# Reading the density near the nucleus from the level energy

An electron bound to a point nucleus of charge $Z$, solved exactly with the Dirac equation. Panel (b) shows its lowest level, with the rest energy $mc^2$ subtracted. I keep looking at the black curve where yellow meets pink: it crosses that border without a kink. So what changes there?

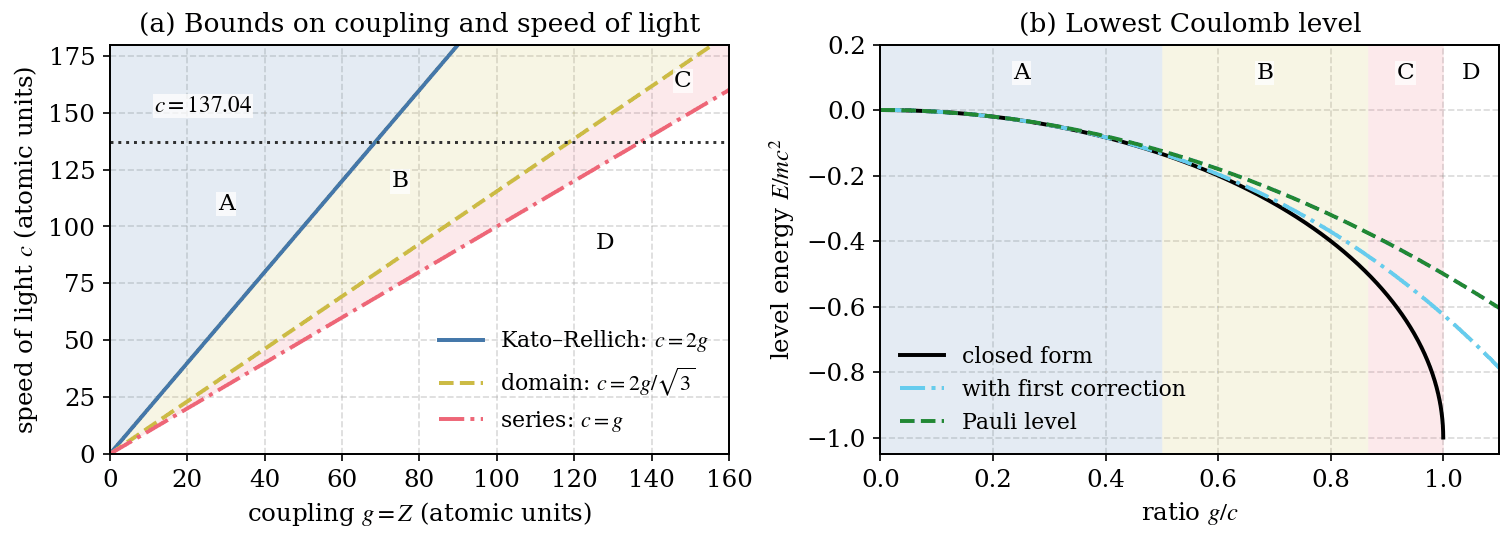

Perhaps the wave function does. Close to the nucleus its radial part goes as $r^s$, and the exact solution ties the exponent to the energy: $s = 1 + E/mc^2$. The height of the black curve above its lowest point is therefore $s$.

Quick sum at $g/c = 0.8$, which is $Z \approx 110$. I read $E/mc^2 \approx -0.4$, so $s \approx 0.6$. The electron density goes as $(r^s/r)^2 = r^{-0.8}$: ten times closer in, it is $10^{0.8} \approx 6$ times higher. The nonrelativistic density would level off.

Now the border. The squared slope of $r^s$ also goes as $r^{2s-2}$, and its integral down to $r = 0$ is finite only for $s > 1/2$. Reading the black curve at the border and adding 1 lands on that limit. The slope stops being square-integrable there, while the function itself still is, and the energy runs on smoothly into C.